# Trench width at which the number of lamellar periods changes

## Premises and notation

I consider a melt of symmetric AB diblock copolymer in a long trench whose straight, vertical side walls are a distance $W$ apart. A period $L$ means one A domain plus one B domain. My results hold under the following premises.

1. The melt is incompressible. A chain has volume $v$ and $N$ segments of statistical length $b$. Each block has $N/2$ segments and half the volume.
2. The blocks are strongly segregated. Pure A and pure B meet at flat, sharp interfaces whose tension $\gamma$ does not depend on the period.
3. Each block is a Gaussian chain, stretched uniformly from the interface to the far side of the layer it fills (the Alexander–de Gennes brush).
4. The two side walls are alike and act through surface energies: $\gamma_A$ per unit area in contact with A, and $\gamma_B>\gamma_A$ in contact with B.
5. The floor and the top surface have the same energy for both blocks, and the fill height $H$ is fixed. At a given $W$ these surfaces add the same amount to every state, so I drop them.
6. The melt is in equilibrium at temperature $T$, and I compare states at the same $W$, hence with the same number of chains.

## Problem 1. The cost of a strained period

*Find the free energy per chain of lamellae with period $L$. Determine the natural period $L_0$, and express the free energy through $\lambda=L/L_0$.*

**Solution.** Each domain has thickness $L/2$ and is filled from its two interfaces, so each block spans $L/4$. A Gaussian chain of $N/2$ segments stretched over a distance $z$ stores the free energy $3k_BTz^2/[2(N/2)b^2]$. I put $z=L/4$ and count both blocks:

$$F_{\rm str}=2\cdot\frac{3k_BT\,(L/4)^2}{Nb^2}=KL^2,\qquad K=\frac{3k_BT}{8Nb^2}.$$

A chain fills a column of length $L/2$ that crosses one interface. Incompressibility fixes the cross-section of this column at $2v/L$, which is the interfacial area per chain. Up to a constant independent of $L$,

$$F(L)=KL^2+\frac{2\gamma v}{L}.\tag{1}$$

The second derivative is positive for $L>0$, so the stationary point is the minimum. Setting $2KL-2\gamma v/L^2=0$ gives

$$L_0^3=\frac{\gamma v}{K},\qquad F_0=F(L_0)=\frac{3\gamma v}{L_0}.$$

Stretching supplies one third of $F_0$ and the interface two thirds. I now eliminate $K$ in favour of $L_0$:

$$F=F_0\,f(\lambda),\qquad f(\lambda)=\frac13\left(\lambda^2+\frac2\lambda\right).\tag{2}$$

The value of $K$ has dropped out of $f$. Any stretching energy proportional to $L^2$ therefore leads to Eq. (2), and from here on I can work with $L_0$ and $\gamma$ as the parameters of the melt.

Since $\lambda^3-3\lambda+2=(\lambda-1)^2(\lambda+2)$, the cost of strain factorises:

$$f(\lambda)-1=(\lambda-1)^2\left(\frac13+\frac{2}{3\lambda}\right).\tag{3}$$

The last bracket exceeds 1 for $\lambda<1$ and is below 1 for $\lambda>1$. Compressing the period by a given fraction costs more than stretching it by the same fraction.

## Problem 2. A stack between two walls

*Let the lamellae stand parallel to the side walls, with block A touching both. Show that the layers have equal thickness, and find the free energy per unit area of one wall for $n$ periods, as a function of $w=W/L_0$.*

**Solution.** I cut the stack into monolayers. A monolayer is one interface together with the A brush and the B brush attached to it. If its thickness is $d$, it is half of a period $L=2d$, so it has $\lambda=2d/L_0$. It contains $d/v$ chains per unit area, and by Eq. (2) its free energy per unit area is

$$\frac dv\,F_0f(\lambda)=\gamma\left(\frac{\lambda^3}{2}+1\right).$$

Now I take $k$ monolayers with values $\lambda_1,\dots,\lambda_k$. They fill the trench when $\sum_i\lambda_i=2w$. The function $\lambda^3$ is convex for positive $\lambda$, so by Jensen's inequality $\sum_i\lambda_i^3$ is smallest at fixed $\sum_i\lambda_i$ when all the $\lambda_i$ equal $2w/k$. The layers are therefore equally thick, and their free energies add up to

$$\gamma\left(\frac{4w^3}{k^2}+k\right).\tag{4}$$

Neighbouring monolayers face opposite ways, in the sequence AB, BA, AB and so on. With A on both walls, $k$ is even: $k=2n$, and the period is $L=W/n$. The trench then holds $n$ B domains of width $W/2n$, between them $n-1$ A domains of the same width, and an A layer of width $W/4n$ on each wall.

Adding the two walls, I obtain the free energy per unit wall area,

$$G_n=\gamma\,g_n(w)+2\gamma_A,\qquad g_n(w)=\frac{w^3}{n^2}+2n.\tag{5}$$

The term $2n$ counts the interfaces, and $w^3/n^2$ is the stretching energy. Adding a period at fixed width creates two interfaces and relaxes all the chains. The wall term is the same for every $n$.

## Problem 3. The width of equal free energy

*Find the width at which $n$ and $n+1$ periods have equal free energy. Then determine which of all the stacks of Problem 2 is lowest at a given width.*

**Solution.** The wall terms cancel in the difference of two stacks, leaving

$$g_{n+1}-g_n=2-w^3\left[\frac1{n^2}-\frac1{(n+1)^2}\right]=2-\frac{(2n+1)\,w^3}{n^2(n+1)^2}.$$

This falls monotonically with $w$, from 2 at $w=0$, and has one positive zero. I call it $w_n$ and the corresponding width $W_n$:

$$\boxed{\;w_n=\frac{W_n}{L_0}=\left[\frac{2n^2(n+1)^2}{2n+1}\right]^{1/3}\;}\tag{6}$$

The tension, the chain length and the temperature enter $W_n$ through $L_0$ and in no other way. With Eq. (6) the difference takes the form

$$g_{n+1}-g_n=2\left(1-\frac{w^3}{w_n^3}\right).\tag{7}$$

So $n$ periods are lower for $w<w_n$, and $n+1$ periods are lower for $w>w_n$.

I still have to exclude a third period number that lies below both. From Eq. (6),

$$\frac{w_n^3}{n^3}=\frac{2(n+1)^2}{n(2n+1)}>1,\qquad \frac{w_n^3}{(n+1)^3}=\frac{2n^2}{(n+1)(2n+1)}<1.$$

Hence $n<w_n<n+1$, and the $w_n$ form an increasing sequence. Suppose that $w$ lies between $w_{n-1}$ and $w_n$, with $w_0=0$. By Eq. (7), the step $g_{j+1}-g_j$ is negative for every $j\le n-1$ and positive for every $j\ge n$. The sequence $g_1,g_2,\dots$ falls until it reaches $g_n$ and rises afterwards. Thus $n$ periods are the lowest stack throughout the window

$$W_{n-1}<W<W_n.\tag{8}$$

This window contains the commensurate width $nL_0$. As the trench widens, the equilibrium number of periods goes up by one at each $W_n$.

## Problem 4. The distance from the half-integer

*Show that $w_n$ approaches $n+\tfrac12$ at large $n$, find the leading correction, and give the strain on each side of the switch.*

**Solution.** I write $m=n+\tfrac12$, so that $2n+1=2m$ and $n(n+1)=m^2-\tfrac14$. Equation (6) becomes

$$w_n=m\left(1-\frac1{4m^2}\right)^{2/3}.\tag{9}$$

Because $1/(4m^2)<1$ for $n\ge1$, the binomial series converges:

$$w_n=m-\frac1{6m}-\frac1{144m^3}-\dots\tag{10}$$

The difference $w_n-(n+\tfrac12)$ tends to zero. The bracket in Eq. (9) is less than 1, so the switch comes before the half-integer for every $n$.

For a lower bound I use the fact that a number between 0 and 1 is smaller than its power $2/3$. Applied to the same bracket, this gives

$$m-\frac1{4m}<w_n<m.\tag{11}$$

The lower bound equals $2n(n+1)/(2n+1)$. At that width the stack of $n$ periods is stretched by the fraction $1/(2n+1)$, and the stack of $n+1$ periods is compressed by the same fraction. Equation (3) makes the compressed stack the more costly of the two, so the switch has to lie at a larger width, in agreement with Eq. (11).

At the switch, the strains $\lambda-1$ of the two stacks are

$$\varepsilon_+=\frac{w_n}{n}-1>0,\qquad \varepsilon_-=\frac{w_n}{n+1}-1<0.\tag{12}$$

The period drops there by the factor $n/(n+1)$. Since $w_n-n\to\tfrac12$, the strains approach $\pm1/(2n)$ at large $n$. For the first four switches I find:

| $n$ | $w_n$, Eq. (6) | $m-1/(6m)$ | $\varepsilon_+$ (%) | $\varepsilon_-$ (%) |
|---|---|---|---|---|
| 1 | 1.3867 | 1.3889 | 38.7 | -30.7 |
| 2 | 2.4329 | 2.4333 | 21.6 | -18.9 |
| 3 | 3.4522 | 3.4524 | 15.1 | -13.7 |
| 4 | 4.4629 | 4.4630 | 11.6 | -10.7 |

## Problem 5. The wall preference needed for a direct switch

*The melt can avoid strain by putting B on a wall or by turning its lamellae perpendicular to the walls. Find how large $\delta=(\gamma_B-\gamma_A)/\gamma$ must be for the stacks of Problem 2 to stay lowest among these flat lamellar states.*

**Solution.** I write the free energy per unit wall area of every state as $\gamma g+2\gamma_A$. Equation (3) shows that $f\ge1$, so the melt itself contributes at least $(W/v)F_0=3\gamma w$. There are three kinds of competitor.

- With B on both walls, the stack has $g=g_n+2\delta\ge3w+2\delta$.
- With A on one wall and B on the other, $k$ in Eq. (4) is odd, and $g=4w^3/k^2+k+\delta\ge3w+\delta$.
- With lamellae perpendicular to the walls, each wall is covered half by A and half by B. The two walls together add $\delta$, so again $g\ge3w+\delta$.

Lamellae that run across a long trench are free to adopt the period $L_0$, and they reach the last bound. The lowest competitor therefore has

$$g_\perp=3w+\delta.$$

The stack of $n$ periods lies below it when its strain energy is less than $\delta$:

$$g_n-3w=\frac{(w-n)^2(w+2n)}{n^2}<\delta.$$

The derivative of the left side with respect to $w$ is $3(w^2/n^2-1)$. The strain energy thus falls to zero at $w=n$ and rises beyond it, and within the window (8) it is largest at one of the ends. At the switch, where $g_n=g_{n+1}$, its value is

$$e_n=\frac{(w_n-n)^2(w_n+2n)}{n^2}.\tag{13}$$

The change from $n$ to $n+1$ periods is direct if $\delta>e_n$. If $\delta<e_n$, lamellae running across the trench are lower in an interval of widths around $W_n$. For $n\ge2$, the whole window of $n$ periods survives if $\delta$ exceeds both $e_{n-1}$ and $e_n$.

At large $n$ I can insert $w_n-n\to\tfrac12$ and $(w_n+2n)/n\to3$ into Eq. (13), which gives $ne_n\to\tfrac34$. The wall preference required for a direct switch falls as $3/(4n)$.

## Problem 6. The thermal width of the switch

*A trench segment of length $\ell$ takes one period number as a whole, and its end faces contribute the same free energy in every state. Find the widths at which the odds are $Q$ to 1 for $n$ periods over $n+1$, and $Q$ to 1 the other way, with $Q>1$.*

**Solution.** One wall of the segment has area $H\ell$, so the state with $n$ periods has free energy $H\ell G_n$. The probabilities of two states are in the ratio of their Boltzmann factors. With Eq. (7),

$$\frac{P_{n+1}}{P_n}=\exp\left[\Lambda\left(\frac{W^3}{W_n^3}-1\right)\right],\qquad \Lambda=\frac{2\gamma H\ell}{k_BT}.\tag{14}$$

Here $\Lambda$ is the free energy of the two added interfaces in units of $k_BT$. I set the ratio equal to $Q$ and to $1/Q$ in turn. For $\ln Q<\Lambda$ the solutions are

$$W_n^\pm=W_n\left(1\pm\frac{\ln Q}{\Lambda}\right)^{1/3}.\tag{15}$$

Below $W_n^-$ the odds for $n$ periods exceed $Q$, and above $W_n^+$ the odds for $n+1$ periods do. To first order in $\ln Q/\Lambda$, the interval between them is

$$W_n^+-W_n^-=\frac{2W_n\ln Q}{3\Lambda},$$

so the switch sharpens in inverse proportion to the wall area of the segment.

For $n$ periods to be favoured by at least $Q$ to 1 over each neighbouring period number, the width must lie between $W_{n-1}^+$ and $W_n^-$. If the actual width may differ from the nominal width $W_{\rm nom}$ by up to $\pm t$, both extremes have to lie in this range:

$$W_{n-1}^++t\le W_{\rm nom}\le W_n^--t.\tag{16}$$

## Problem 7. Three to four periods of PS-b-PMMA in a resist trench

*A lamellar polystyrene-block-poly(methyl methacrylate), PS-b-PMMA, has a natural period of 25 nm and is annealed in a resist trench at 500 K. Model it by the premises above, with A standing for the block that the resist is assumed to prefer. As assumed parameters of the model take $\gamma$ = 2 mJ/m², $\gamma_B-\gamma_A$ = 1 mJ/m², a fill height of 30 nm and a segment length of 100 nm.*

*(a) At what width do three periods give way to four, and how does the pattern change there?*

*(b) How many periods form in trenches of width 75, 85, 87 and 100 nm?*

*(c) Is the wall preference strong enough?*

*(d) Which nominal widths give three periods, and which give four, with odds of at least 1000 to 1 and a width tolerance of ±3 nm?*

**Solution.** (a) Equation (6) with $n=3$ gives

$$\frac{W_3}{L_0}=\left(\frac{2\cdot3^2\cdot4^2}{7}\right)^{1/3},$$

which is 3.452. The switch lies at $W_3$ = **86.3 nm**. This is 1.2 nm below the midpoint, 87.5 nm, of the two commensurate widths. It follows from $L_0$ and the premises, and none of the four assumed values enters it.

The neighbouring switches are $W_2$ = 60.8 nm and $W_4$ = 111.6 nm. By Eq. (8), three periods are the lowest stack from $W_2$ to $W_3$, and four periods from $W_3$ to $W_4$.

At $W_3$ the period drops from 28.8 nm to 21.6 nm. Three B lines of width 14.4 nm are replaced by four of width 10.8 nm. The centre of the $j$th B line lies at a distance $(j-\tfrac12)W/n$ from one wall. The middle of the trench is therefore occupied by a B line before the switch and by an A domain after it.

(b) All four widths lie between $W_2$ and $W_4$, so it is enough to compare $g_3$ and $g_4$ from Eq. (5).

| $W$ (nm) | $g_3$ | $g_4$ | Periods | Period (nm) |
|---|---|---|---|---|
| 75 | 9.000 | 9.688 | 3 | 25.00 |
| 85 | 10.367 | 10.457 | 3 | 28.33 |
| 87 | 10.683 | 10.634 | 4 | 21.75 |
| 100 | 13.111 | 12.000 | 4 | 25.00 |

The trench of 87 nm has $w$ = 3.48. The nearest integer is 3, yet the trench holds four periods, because its width falls between $W_3$ and the midpoint.

(c) The assumed energies give $\delta$ = 0.50. Equation (13) gives $e_2$ = 0.301, $e_3$ = 0.215 and $e_4$ = 0.167. A direct switch from three to four periods requires $\gamma_B-\gamma_A>\gamma e_3$, which is 0.43 mJ/m² in the model. The assumed preference meets this condition. Since $\delta$ also exceeds $e_2$ and $e_4$, both windows survive in full.

The strain energy $g_n-3w$ of three and of four periods is plotted against the trench width for $L_0$ = 25 nm, together with the level $\delta$ = 0.50 of lamellae running across the trench. Each curve falls to zero at its commensurate width, and the two cross at $W_3$ = 86.3 nm. The crossing lies at the height $e_3$, below $\delta$, so the melt passes directly from three periods to four.

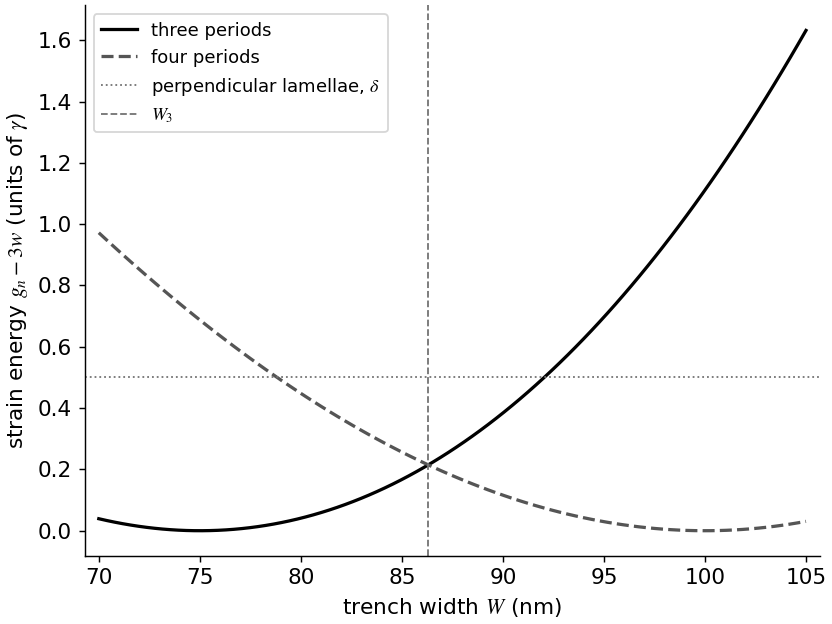

The largest of the three strain energies is $e_2$. Throughout both windows, each competitor of Problem 5 therefore lies above the lowest stack by at least $\gamma H\ell(\delta-e_2)$, which is 173 $k_BT$ for the model segment. The required odds correspond to $\ln Q$ = 6.9, so each competitor is suppressed by more than the factor $Q$.

(d) For the model segment $\Lambda$ = 1738. Equation (15) gives $W_3^-$ = 86.19 nm and $W_3^+$ = 86.42 nm. The odds reverse over 0.23 nm, less than a tenth of the tolerance $t$. The outer limits are $W_2^+$ = 60.90 nm and $W_4^-$ = 111.42 nm. Inserting these into Eq. (16), I obtain the model's process windows:

| Periods | Smallest $W_{\rm nom}$ (nm) | Largest $W_{\rm nom}$ (nm) | Period variation $\pm t/n$ (nm) |
|---|---|---|---|
| 3 | 63.9 | 83.2 | ±1.00 |
| 4 | 89.4 | 108.4 | ±0.75 |

The commensurate widths, 75 nm and 100 nm, lie inside their respective windows. For a nominal width between 83.2 nm and 89.4 nm, the tolerance band reaches into the switch around 86.3 nm, and neither three nor four periods keep the required odds over the whole band.